# Reduction of via stress by a thin compliant liner

## 1. Result

A long via of radius $a$ sits in a large matrix. Between them lies a liner of thickness $t$. The via has the misfit strain $e$ relative to the matrix, the liner has none. For a thin and compliant liner the pressure between via and liner is

$$p=\frac{(1+\nu_f)\,e}{C_f+C_m+\dfrac{t}{aM}},$$

$$C_f=\frac{(1+\nu_f)(1-2\nu_f)}{E_f},\qquad C_m=\frac{1+\nu_m}{E_m},\qquad M=\frac{E_l(1-\nu_l)}{(1+\nu_l)(1-2\nu_l)}.$$

Subscripts: $f$ via, $l$ liner, $m$ matrix. $E$ is Young's modulus, $\nu$ Poisson's ratio.

Plan: solve the three-part cylinder at finite $t$, then take the limit.

## 2. Premises and conventions

1. Small strains; linear, isotropic elasticity in each part, with $0<\nu<1/2$.
2. Circular symmetry. The via fills $r<a$, the liner $a<r<b$ with $b=a+t$, the matrix $r>b$.
3. The matrix is unbounded and free of stress at large $r$.
4. Both interfaces are bonded: $u$ and $\sigma_r$ are continuous, where $u(r)$ is the radial displacement.
5. The whole system is free of stress at a reference temperature. A uniform change $\Delta T$ follows, with constant expansion coefficients $\alpha$.
6. The section lies far from the via ends, and each part has the axial strain of the remote matrix.

**Reference strain.** The matrix alone would expand by $\alpha_m\Delta T$ in all directions without stress. Subtract this uniform strain everywhere. What remains is

$$e=(\alpha_f-\alpha_m)\Delta T,\qquad e_l=(\alpha_l-\alpha_m)\Delta T,\qquad \varepsilon_z=0 .$$

The stated result has $e_l=0$. The derivation carries $e_l$ along, so that its effect can be calculated.

**Signs.** Tension is positive. The interface pressures are $p=-\sigma_r(a)$ and $q=-\sigma_r(b)$. With $\alpha_f>\alpha_m$, heating gives $e>0$.

**Moduli.** With the Lamé constants $\lambda,\mu$ of each part, define

$$N=\lambda+\mu,\qquad S=3\lambda+2\mu .$$

Insert $\lambda=E\nu/[(1+\nu)(1-2\nu)]$ and $\mu=E/[2(1+\nu)]$:

$$\frac1{2N}=\frac{(1+\nu)(1-2\nu)}{E},\qquad \frac{S}{2N}=1+\nu,\qquad \lambda+2\mu=\frac{E(1-\nu)}{(1+\nu)(1-2\nu)} .$$

Hence $C_f=1/(2N_f)$, $C_m=1/(2\mu_m)$ and $M=\lambda_l+2\mu_l=N_l+\mu_l$.

## 3. Field in each part

Let $\varepsilon^*$ be the stress-free strain of a part: $e$, $e_l$ or $0$. The elastic strains are $u'-\varepsilon^*$, $u/r-\varepsilon^*$ and, along the axis, $-\varepsilon^*$. Hooke's law gives

$$\sigma_r=(\lambda+2\mu)u'+\lambda\frac ur-S\varepsilon^*,\qquad
\sigma_\theta=\lambda u'+(\lambda+2\mu)\frac ur-S\varepsilon^* .$$

Radial equilibrium is $\sigma_r'+(\sigma_r-\sigma_\theta)/r=0$. Since $\varepsilon^*$ is uniform within a part, it drops out:

$$(\lambda+2\mu)\left(u''+\frac{u'}r-\frac u{r^2}\right)=0
\quad\Rightarrow\quad u=Ar+\frac Br .$$

Put this back into Hooke's law:

$$\sigma_r=2NA-\frac{2\mu B}{r^2}-S\varepsilon^* .\tag{1}$$

## 4. Via and matrix as springs

**Via.** Finite $u$ at $r=0$ requires $B=0$. Then (1) at $r=a$ reads $-p=2N_fA-S_fe$. With $U=u(a)/a=A$,

$$U=\frac{S_fe-p}{2N_f}=(1+\nu_f)e-C_fp .\tag{2}$$

The factor $1+\nu_f$ comes from the blocked axial expansion: it pushes the via outward by the extra strain $\nu_fe$.

**Matrix.** Vanishing stress at large $r$ requires $A=0$. Then (1) gives $q=2\mu_mB/b^2$, while $u(b)/b=B/b^2$. Therefore

$$\frac{u(b)}b=C_m\,q .\tag{3}$$

## 5. Liner at finite thickness

Write $u=Ar+Da^2/r$ in the liner, with $A$ and $D$ both dimensionless. At $r=a$:

$$A+D=U,\qquad 2N_lA-2\mu_lD-S_le_l=-p .$$

Eliminate $A=U-D$ from the second equation and use $N_l+\mu_l=M$:

$$D=\frac{2N_lU+p-S_le_l}{2M}.\tag{4}$$

Let $s=a^2/b^2$. At $r=b$:

$$\frac{u(b)}b=A+sD=U-(1-s)D,$$

$$q=-2N_lA+2\mu_lsD+S_le_l=p-2\mu_l(1-s)D .\tag{5}$$

Insert both into (3) and use $2\mu_lC_m=\mu_l/\mu_m$:

$$U-C_mp=gD,\qquad g=(1-s)\left(1-\frac{\mu_l}{\mu_m}\right).\tag{6}$$

Now insert (2) and (4) into (6):

$$(1+\nu_f)e-(C_f+C_m)p=\frac g{2M}\Big[2N_l(1+\nu_f)e+(1-2N_lC_f)p-S_le_l\Big].$$

Collect the terms in $p$:

$$p=\frac{(1+\nu_f)e\left(1-\dfrac{gN_l}{M}\right)+\dfrac{gS_l}{2M}\,e_l}
{C_f+C_m+\dfrac{g}{2M}\,(1-2N_lC_f)} .\tag{7}$$

Equation (7) holds for any liner thickness and stiffness under the premises of section 2.

**Check without liner.** At $t=0$, $s=1$ and $g=0$. Then

$$p_0=\frac{(1+\nu_f)e}{C_f+C_m}.\tag{8}$$

## 6. Thin, compliant limit

Let $\tau=t/a$. Thin means $\tau\to0$. Compliant means that $M$ falls together with $\tau$, so that $\tau/M$ stays fixed. Hold $\nu_l$, the via and the matrix fixed. Then $N_l$, $\mu_l$ and $S_l$ all fall in proportion to $M$.

Term by term:

- $1-s=1-(1+\tau)^{-2}=2\tau+O(\tau^2)$.
- $\mu_l/\mu_m\to0$, so $g/(2M)\to\tau/M=t/(aM)$.
- $N_l/M$ is fixed, so $gN_l/M\to0$.
- $N_lC_f\to0$, so $1-2N_lC_f\to1$.
- $S_l/M$ is fixed, so the $e_l$ term goes to zero at fixed $e_l$.

Equation (7) becomes

$$\boxed{\,p=\frac{(1+\nu_f)e}{C_f+C_m+t/(aM)}\,}\tag{9}$$

**Reading.** Rearranged, (9) is

$$(1+\nu_f)e=C_fp+C_mp+\frac{t}{a}\frac pM .$$

The via's free expansion is taken up by three springs in series: via, matrix and liner.

**Why $M$ and not $E_l$.** From $u=Ar+Da^2/r$, the radial strain of the liner at $r=a$ is $A-D=U-2D$. With (4), $e_l=0$ and $M-2N_l=-\lambda_l$,

$$u'(a)=-\frac{p+\lambda_lU}{M}\;\to\;-\frac pM ,$$

because $\lambda_l\to0$ while $U$ stays finite. The liner is squeezed through its thickness, and its neighbours hold it in the other two directions. Since $(1+\nu_l)(1-2\nu_l)=1-\nu_l-2\nu_l^2<1-\nu_l$, we have $M>E_l$. Putting $E_l$ for $M$ in (9) would overstate the relief.

## 7. Consequences

**Reduction factor.** Divide (9) by (8):

$$\frac p{p_0}=\frac1{1+t/t_h},\qquad t_h=aM(C_f+C_m).\tag{10}$$

A liner of thickness $t_h$ halves the pressure. At fixed $t$ and fixed materials, a narrower via gains more, since $t_h\propto a$.

**Matrix stress.** In the matrix $\sigma_r=-qb^2/r^2$ and $\sigma_\theta=+qb^2/r^2$. By (5), $q\to p$ in the limit of section 6. The hoop stress at the matrix wall therefore tends to $+p$ and falls by the same factor (10).

**Axial stress in the via.** The condition $\varepsilon_z=0$ reads $0=e+[\sigma_z-\nu_f(\sigma_r+\sigma_\theta)]/E_f$. With $\sigma_r=\sigma_\theta=-p$,

$$\sigma_z=-E_fe-2\nu_fp .$$

The part $-E_fe$ does not depend on the liner. For $e>0$ the von Mises stress in the via is

$$\sigma_M=|\sigma_z-\sigma_r|=E_fe-(1-2\nu_f)p .\tag{11}$$

The right side is positive: by (9), $p<(1+\nu_f)e/C_f=E_fe/(1-2\nu_f)$. A smaller $p$ thus gives a *larger* $\sigma_M$. The liner relieves the matrix and raises the shear load on the via.

**Liner misfit.** For a thin, compliant liner the numerator of (7) gains $\tau(S_l/M)e_l$, and $S_l/M=(1+\nu_l)/(1-\nu_l)$. Relative to the via's own term this is

$$\rho=\frac ta\,\frac{1+\nu_l}{1-\nu_l}\,\frac{e_l}{(1+\nu_f)e}.\tag{12}$$

Result (9) needs $|\rho|\ll1$. A small $t/a$ alone does not secure this if $e_l/e$ is large.

## 8. Illustration: Cu via, polymer liner, Si

**Geometry and load (given).** $a=$ 5000 nm, $t=$ 200 nm, heating by $\Delta T=$ 100 K from the stress-free state.

**Compiled values.**

| Quantity | Cu | Si |
|---|---|---|
| $C_{11}$ (GPa) | 168.3 | 165.64 |
| $C_{12}$ (GPa) | 121.2 | 63.94 |
| $C_{44}$ (GPa) | 75.7 | 79.51 |
| $\alpha$ (ppm/K) | 16.5 | 2.6 |

Elastic constants: Blaschke (Cu), Oses 2018 (Si). Expansion: Kaye and Laby Online (NPL), at 293 K, taken as constant over $\Delta T$.

**Isotropic model.** Each cubic solid is replaced by an isotropic one with the Voigt averages

$$K=\frac{C_{11}+2C_{12}}3,\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \lambda=K-\frac{2\mu}3 .$$

Then $\nu=\lambda/(2N)$ and $E=2\mu(1+\nu)$:

- Via: $E_f=$ 145 GPa, $\nu_f=$ 0.323.
- Matrix: $E_m=$ 166 GPa, $\nu_m=$ 0.218.

**Liner.** A model polymer takes the place of benzocyclobutene. Assumed: $E_l=$ 3 GPa, $\nu_l=$ 0.35. The pressures below are therefore the model's.

**Steps.**

1. Misfit: $e=$ 1.39 per thousand.
2. Via: $C_f=$ 0.00322 GPa$^{-1}$.
3. Matrix: $C_m=$ 0.00735 GPa$^{-1}$.
4. Liner: $M=$ 4.81 GPa, so $t/(aM)=$ 0.00831 GPa$^{-1}$.
5. Halving thickness: $t_h=$ 254 nm.

**Pressures.**

| Case | $p$ (MPa) |
|---|---|
| No liner, (8) | 174 |
| Thin liner, (9) | 97.4 |
| Finite thickness, (7), $e_l=0$ | 95.9 |
| Finite thickness, (7), with liner misfit | 116 |

The thin-liner formula gives $p/p_0=$ 0.560. It lies 1.6 % above the finite-thickness value for the same premises.

The last row uses an assumed liner expansion of 50 ppm/K. Equation (12) then gives $\rho=$ 0.21, and the liner's own expansion returns part of the pressure that its compliance had removed.

The step from the finite-thickness result (7) to the thin, compliant limit (9) is plotted here as the pressure $p$ against the liner thickness $t$, with $a=$ 5000 nm, $\Delta T=$ 100 K and the material values above held fixed. For $e_l=0$ the two results stay close over the whole range, with (9) slightly above (7), and (9) falls to half its zero-thickness value at $t_h$. With the liner misfit included, the pressure falls much more slowly, and its distance from (9) grows with $t$.

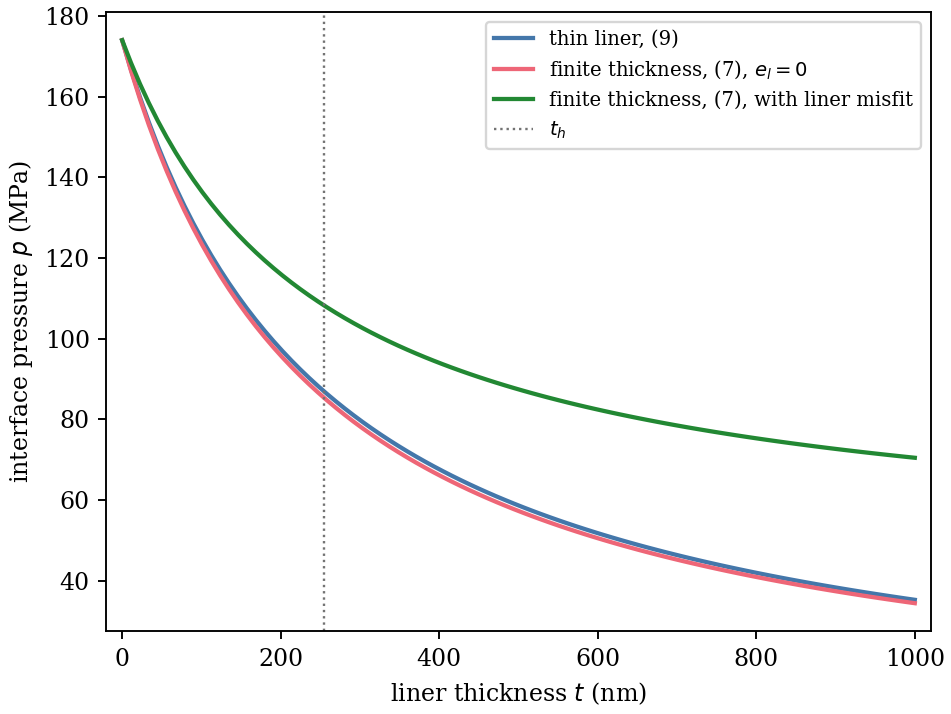

In the via, (11) gives a von Mises stress of 140 MPa without the liner and 167 MPa with it, using (8) and (9). With zero liner misfit, the model liner thus lowers the interface pressure from 174 MPa to 97.4 MPa.